# Thermoelastic attenuation of a longitudinal wave at 100 MHz in a copper crystal

## Problem

A plane longitudinal wave of frequency 100 MHz travels along [100] in a cubic single crystal at mean temperature 293 K. Its compressions are warmer than its rarefactions, and heat flows between them. Heat conduction, described by Fourier's law, is taken as the sole loss.

The elastic constants and the expansion coefficient are compiled values for Cu. The density, heat capacity and thermal conductivity are assumed round parameters, so the results belong to a model crystal with copper's elasticity and expansion.

| Quantity | Value | Source |
|---|---|---|
| $C_{11}$ | 168.3 GPa | room temperature, Blaschke |
| $C_{12}$ | 121.2 GPa | room temperature, Blaschke |
| linear expansion coefficient $a$ | 16.5 ppm/K | 293 K, Kaye and Laby Online |
| density $\rho$ | 9000 kg/m³ | assumed |
| heat capacity per volume at constant strain $C$ | 3.4 J/(cm³ K) | assumed |
| thermal conductivity $\kappa$ | 400 W/(m K) | assumed |
| path length $L$ | 10 mm | given |

The listed elastic constants are taken as adiabatic values at the stated mean temperature.

Find:

1. the Grüneisen parameter $\gamma$ and the difference between the adiabatic and isothermal moduli;
2. whether the wave is in the low-frequency, adiabatic regime;
3. the amplitude attenuation coefficient $\alpha$, and the loss of amplitude over the path $L$;
4. the corresponding attenuation of a shear wave along [100].

## Conventions

The displacement is $u(x,t)$ and the strain is $\varepsilon=\partial u/\partial x$. The temperature is $T+\theta$, with $|\theta|\ll T$. All equations of motion are linear in $\varepsilon$ and $\theta$. Wave fields vary as $e^{i(kx-\omega t)}$ with real $\omega$, so the amplitude falls as $e^{-\alpha x}$ with $\alpha=\operatorname{Im}k$.

For the longitudinal wave along [100], $c_S$ and $c_T$ denote the adiabatic and isothermal values of $C_{11}$. The low-frequency speed is $v=\sqrt{c_S/\rho}$, and the thermal diffusivity is $D=\kappa/C$.

## Solution

### Step 1: Couple strain to temperature

The stress and the change in entropy per volume are

$$\sigma=c_T\varepsilon-\beta\theta,\qquad \Delta s=\beta\varepsilon+\frac{C\theta}{T}.$$

The same $\beta$ appears in both because both are derivatives of one free energy. Stress-free heating produces the strain $a\theta$ along each cubic axis. Setting the stress to zero gives $\beta=3aB_T$, where $B_T$ is the isothermal bulk modulus. The Grüneisen parameter is $\gamma=\beta/C$.

At constant entropy, $\theta=-\gamma T\varepsilon$. Inserting this into the stress gives

$$c_S-c_T=\frac{\beta^2T}{C}=\gamma^2CT.$$

In a general strain, $\varepsilon$ in the entropy is replaced by the trace of the strain tensor. Both $C_{11}$ and $C_{12}$ therefore rise by $\gamma^2CT$, and so does the bulk modulus: $B_S=B_T+\gamma^2CT$. Substitution into $\gamma C=3aB_T$ yields

$$3aT\gamma^2+\gamma-\frac{3aB_S}{C}=0,\qquad
\gamma=\frac{\sqrt{1+36a^2TB_S/C}-1}{6aT}.$$

The numbers are:

- $B_S=(C_{11}+2C_{12})/3$ = (168.3 GPa + 2 × 121.2 GPa)/3 = 136.9 GPa
- $3aT$ = 3 × 16.5 ppm/K × 293 K = 0.0145
- $3aB_S/C$ = 1.99, dimensionless because 1 Pa = 1 J/m³
- $\gamma$ = 1.94
- $c_S-c_T=\gamma^2CT$ = (1.94)² × 3.40 × 10⁶ J/(m³ K) × 293 K = 3.74 GPa

### Step 2: Solve for the heat flow

The linear entropy balance, $T\,\partial_t\Delta s=\kappa\,\partial_x^2\theta$, reads

$$C\frac{\partial\theta}{\partial t}+\beta T\frac{\partial\varepsilon}{\partial t}
=\kappa\frac{\partial^2\theta}{\partial x^2}.$$

For the plane wave this gives

$$\theta=-\frac{\gamma T\varepsilon}{1+iDk^2/\omega}.$$

The stress is then a complex modulus times the strain. The equation of motion $\rho\,\partial_t^2u=\partial_x\sigma$ becomes

$$\rho\omega^2=k^2\left[c_T+\frac{c_S-c_T}{1+iDk^2/\omega}\right].$$

Define the dimensionless quantities

$$Q=\left(\frac{kv}{\omega}\right)^2,\qquad
\chi=\frac{\omega D}{v^2},\qquad
\delta=\frac{c_S-c_T}{c_S}.$$

Multiplying out the denominator gives

$$i(1-\delta)\chi Q^2+(1-i\chi)Q-1=0.$$

The sound wave is the root with $Q\to1$ as $\chi\to0$. In this limit the modulus tends to $c_S$: at low frequency the wave is adiabatic.

The numbers for the regime are:

- $\omega$ = 2π × 100 MHz = 6.28 × 10⁸ s⁻¹
- $v$ = √(1.683 × 10¹¹ Pa / 9000 kg/m³) = 4324 m/s
- $D$ = 400 W/(m K) / 3.40 × 10⁶ J/(m³ K) = 1.18 × 10⁻⁴ m²/s
- $\chi$ = 6.28 × 10⁸ s⁻¹ × 1.18 × 10⁻⁴ m²/s / (4324 m/s)² = 0.00395

Thus $\chi$ is below one hundredth, and an expansion to first order in $\chi$ is justified.

### Step 3: Extract the attenuation

Put $Q=1+iq\chi$ into the quadratic. The terms of first order in $\chi$ give $(1-\delta)+q-1=0$, hence $q=\delta$. Taking the square root,

$$k=\frac{\omega}{v}\left(1+\frac{i\delta\chi}{2}\right)+O(\chi^2).$$

The imaginary part is

$$\boxed{\alpha=\frac{\omega^2D(c_S-c_T)}{2c_Sv^3}
=\frac{\gamma^2\kappa T\omega^2}{2\rho v^5}},\qquad
\omega\ll\frac{v^2}{D}.$$

The second form follows from $c_S-c_T=\gamma^2CT$, $D=\kappa/C$ and $c_S=\rho v^2$. Its units are

$$\frac{\mathrm{W\,m^{-1}\,K^{-1}}\;\mathrm{K}\;\mathrm{s^{-2}}}
{\mathrm{kg\,m^{-3}}\;\mathrm{m^5\,s^{-5}}}
=\frac{\mathrm{kg\,m\,s^{-5}}}{\mathrm{kg\,m^2\,s^{-5}}}
=\mathrm{m^{-1}}.$$

With the numbers inserted:

- numerator: (1.94)² × 400 W/(m K) × 293 K × (6.28 × 10⁸ s⁻¹)² = 1.74 × 10²³ kg m s⁻⁵
- denominator: 2 × 9000 kg/m³ × (4324 m/s)⁵ = 2.72 × 10²² kg m² s⁻⁵
- **$\alpha$ = 6.39 Np/m**

One neper is $20\log_{10}e$ decibels, so this equals 0.555 dB/cm. Over 10 mm the amplitude is multiplied by $e^{-\alpha L}$ = 0.938, a loss of 6.2 %.

### Step 4: Treat the shear wave

In a shear wave along [100] the displacement is perpendicular to the direction of travel, so the trace of the strain tensor is zero. In a cubic crystal the linear thermal coupling contains this trace alone. The source term in the heat equation vanishes, no temperature wave is driven, and the thermoelastic attenuation is **zero**.

## Checks

**Energy balance.** For $\varepsilon=\varepsilon_0\cos(kx-\omega t)$, the leading temperature wave is $\theta=-\gamma T\varepsilon$. The mean dissipated power per volume and the mean energy flux are

$$P=\frac{\kappa}{T}\left\langle\left(\frac{\partial\theta}{\partial x}\right)^2\right\rangle
=\frac{\kappa\gamma^2T\omega^2\varepsilon_0^2}{2v^2},\qquad
J=\frac{\rho v^3\varepsilon_0^2}{2}.$$

The flux is quadratic in the amplitude and falls as $e^{-2\alpha x}$. Therefore $\alpha=P/(2J)$, which reproduces the boxed formula.

**Full dispersion relation.** The sound root of the quadratic in $Q$, without expansion in $\chi$, gives 6.3882 Np/m. The boxed formula gives 6.3883 Np/m. The two agree to better than one part in a thousand.

The two results coincide at low frequency and separate near $\omega=v^2/D$, at 25.3 GHz, where the full result levels off while the boxed formula keeps rising as $\omega^2$. Plotted is $\alpha$ against the frequency $\omega/2\pi$ for the longitudinal wave, with the temperature fixed at 293 K, the material values of the table, and Fourier's law kept over the whole range.

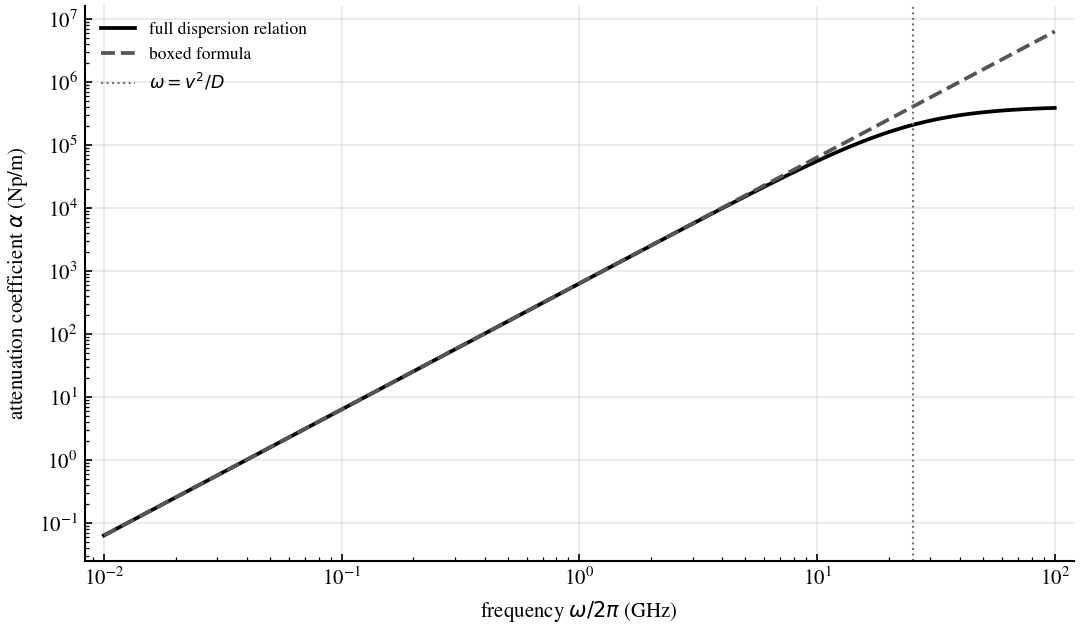

